# Contact-angle hysteresis from dilute pinning defects on a pad

Dear colleague,

In the model below, contact-angle hysteresis gives the energy lost per defect over one advance and retreat, once the surface tension and the defect density are known. I derive that relation first, then the condition under which smooth shallow bumps lose nothing.

## Premises and conventions

1. The molten solder has surface tension $\gamma$ and lies on an inert, rigid pad. Between defects the pad is uniform, with Young angle $\theta_Y$ defined by $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta_Y$.
2. The liquid lies at smaller $x$ than the contact line, so an advance increases $x$. The apparent angle $\Theta$ is measured through the liquid, beyond the range of the defects' distortions.
3. The defects have areal density $n$ and act independently.
4. The line is driven at a speed that tends to zero, and inertia is dropped.
5. $\cos\theta_{adv}$ and $\cos\theta_{rec}$ are the averages of $\cos\Theta$ over a long advance and a long retreat.

## The energy balance

Parallel to the pad, the solid–vapour tension pulls unit length of line outward. The solid–liquid tension and the projected liquid tension pull it inward. The net driving force per length is

$$\gamma_{SV}-\gamma_{SL}-\gamma\cos\Theta=\gamma(\cos\theta_Y-\cos\Theta).$$

Let a length $\ell$ of line advance by $D$. It sweeps $n\ell D$ defects, and the drive does the work $\gamma(\cos\theta_Y-\cos\theta_{adv})\ell D$. Each defect takes up a reversible energy $\Delta U$ on being covered, and an energy $W_a$ is dissipated there. Defects still engaged at the two ends of the path contribute a bounded energy, whose share per distance vanishes as $D$ grows. Hence

$$\gamma(\cos\theta_Y-\cos\theta_{adv})=n(W_a+\Delta U).$$

On the retreat the displacement is $-D$, the reversible energy is returned, and $W_r$ is dissipated per defect:

$$-\gamma(\cos\theta_Y-\cos\theta_{rec})=n(W_r-\Delta U).$$

Adding the two equations cancels $\theta_Y$ and $\Delta U$. With $W=W_a+W_r$,

$$\boxed{\gamma(\cos\theta_{rec}-\cos\theta_{adv})=nW.}$$

## When a defect dissipates energy

Let $X$ be the line's position at a defect and $x_m$ its driven position away from it. I model the line as a linear spring of stiffness $k$ and the defect as a smooth potential $U(X)$:

$$E(X,x_m)=\tfrac12k(X-x_m)^2+U(X).$$

Equilibrium requires $\partial E/\partial X=0$, or

$$x_m=X+\frac{U'(X)}{k},\qquad \frac{dx_m}{dX}=1+\frac{U''(X)}{k}.$$

**Weak defect.** Suppose $k+U''(X)$ is positive everywhere and $U$ and its derivatives vanish far away. Then $x_m$ increases steadily with $X$ and covers all values. Each $x_m$ therefore has one equilibrium $X$, the same for advance and retreat, and $X$ follows $x_m$ smoothly. Since $\partial E/\partial X=0$ along this path,

$$dE=\frac{\partial E}{\partial x_m}\,dx_m=k(x_m-X)\,dx_m.$$

The right side is the work of the drive, so all of it is stored in $E$. A linear friction force $\zeta\dot X$ dissipates $\int\zeta\dot X\,dX$. Because $dX/dx_m$ is bounded, this loss is proportional to the driving speed over a fixed path and vanishes in the slow limit. Therefore $W_a=W_r=0$ and $W=0$.

**Strong defect.** If $k+U''$ becomes negative somewhere, $x_m(X)$ has a fold. When the drive passes the fold, the neighbouring equilibrium disappears, and $X$ moves at fixed $x_m$ to the next equilibrium. The force $-\partial E/\partial X$ points along this motion, so $E$ falls. The drive does no work at fixed $x_m$, so the whole drop is dissipated. $W$ is the sum of these drops over one cycle.

## The potential of a shallow bump

Let the bump have height $z(x,y)$ with small slopes. Consider a straight line at $x=X$ and a strip of liquid surface of length $l$ rising from it at angle $\theta_Y$. Lifting the strip's lower edge by $z$ changes its length to

$$\sqrt{(l\cos\theta_Y)^2+(l\sin\theta_Y-z)^2}=l-z\sin\theta_Y+O(z^2).$$

The area of the solid changes at second order in the slope. I assume no pressure difference across the liquid surface at this scale, so the liquid volume displaced by the bump costs no energy. To first order,

$$U(X)=-\gamma\sin\theta_Y\int_{-\infty}^{\infty}z(X,y)\,dy.$$

The model uses this straight-line potential and lets bending enter through $k$ alone. For a Gaussian bump of height $b$ and width $a$, $z=b\,e^{-(x^2+y^2)/2a^2}$, the integral gives

$$U(X)=-U_0e^{-X^2/2a^2},\qquad U_0=\sqrt{2\pi}\,\gamma ab\sin\theta_Y.$$

Define $u=X/a$, $v=x_m/a$ and

$$s=\frac{U_0}{ka^2}=\frac{\sqrt{2\pi}\,\gamma b\sin\theta_Y}{ka}.$$

The equilibrium relation becomes

$$v(u)=u+s\,u\,e^{-u^2/2},\qquad v'(u)=1+s(1-u^2)e^{-u^2/2}.$$

The derivative of $(1-u^2)e^{-u^2/2}$ is $u(u^2-3)e^{-u^2/2}$. The minimum therefore lies at $u=\pm\sqrt3$, where $v'=1-2s\,e^{-3/2}$. There is no fold if

$$s<s_c=\tfrac12e^{3/2},\qquad\text{that is}\qquad b<b_c=\frac{e^{3/2}}{2\sqrt{2\pi}}\,\frac{ka}{\gamma\sin\theta_Y}.$$

Bumps below this height give $W=0$, and the boxed relation gives $\theta_{rec}=\theta_{adv}$.

## The loss above threshold

For $s>s_c$, $v'(u)$ has two positive zeros $u_1<\sqrt3<u_2$. On the positive side $v$ rises to $v_1=v(u_1)$, falls to $v_2=v(u_2)$ and rises again. Let $u_i$ lie between $0$ and $u_1$ with $v(u_i)=v_2$, and let $u_o>u_2$ satisfy $v(u_o)=v_1$.

An advancing line jumps onto the bump from $-u_2$ to $-u_i$ and later jumps off from $u_1$ to $u_o$. Since $v(u)$ is odd, the retreat is the mirror image and loses the same energy. With the scaled energy $e(u,v)=\tfrac12(u-v)^2-s\,e^{-u^2/2}$, the cycle loses

$$W=2ka^2\left[e(u_2,v_2)-e(u_i,v_2)+e(u_1,v_1)-e(u_o,v_1)\right].$$

## Numerical illustration: smooth bumps on a metal pad

Take a model molten solder on a model metal pad. All inputs are assumed:

| Quantity | Assumed value |
|---|---|
| Surface tension $\gamma$ | 0.5 N/m |
| Young angle $\theta_Y$ | 0.35 rad |
| Line stiffness $k$ | 0.04 N/m |
| Bump width $a$ | 1000 nm |
| Bump height $b$ | 100 nm |
| Areal density $n$ | 10⁶ cm⁻² |

The strength is $s=$ 1.07, below the threshold $s_c=$ 2.24. Equivalently, the height is below $b_c=$ 209 nm. The smallest value of $dx_m/dX$ is 0.521, which is positive, so the line never jumps.

The bumps still bend the line. The displacement $|X-x_m|=a\,s\,|u|e^{-u^2/2}$ is largest at $|u|=1$, where it reaches 652 nm. This bending is stored and returned, so $W=0$ and

$$\cos\theta_{rec}-\cos\theta_{adv}=0.$$

For comparison, raise the assumed height to 300 nm and keep every other input. Now $s=$ 3.22 exceeds $s_c$. The loss is $W=$ 3.77 × 10⁻¹⁴ J per defect and cycle, and the same relation gives $\cos\theta_{rec}-\cos\theta_{adv}=$ 7.54 × 10⁻⁴. In this model, the change from zero to finite hysteresis comes from the jumps that appear once the bump height exceeds $b_c$.

Only the curve for the 300 nm bump has a falling stretch; the curve for 100 nm rises throughout, and the one for $b_c$ just levels off at a single point. The curves show the equilibrium relation $v(u)$ on the positive side of the bump, with $\gamma=$ 0.5 N/m, $\theta_Y=$ 0.35 rad, $k=$ 0.04 N/m and $a=$ 1000 nm held fixed. For the highest bump, the advancing line jumps outward along the level $v_1$ and the retreating line jumps inward along the lower level $v_2$.

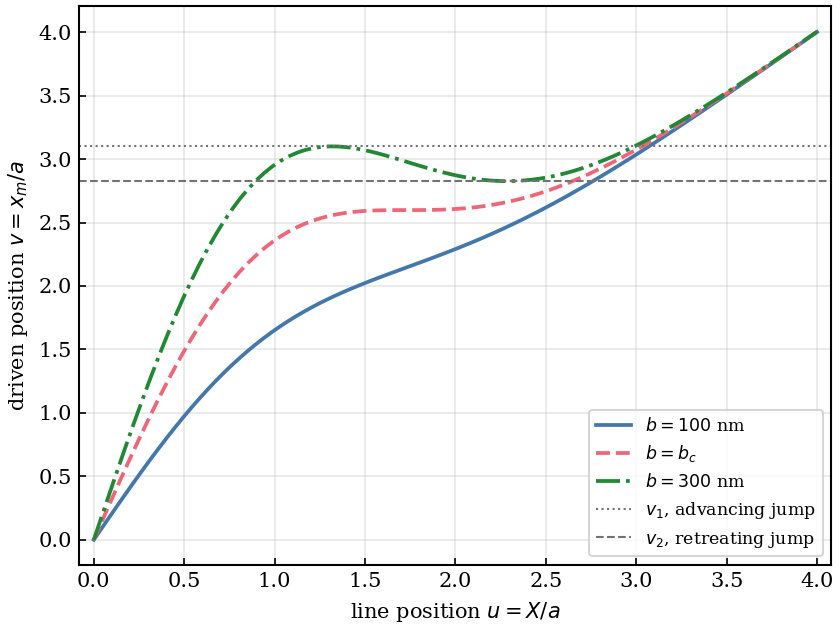

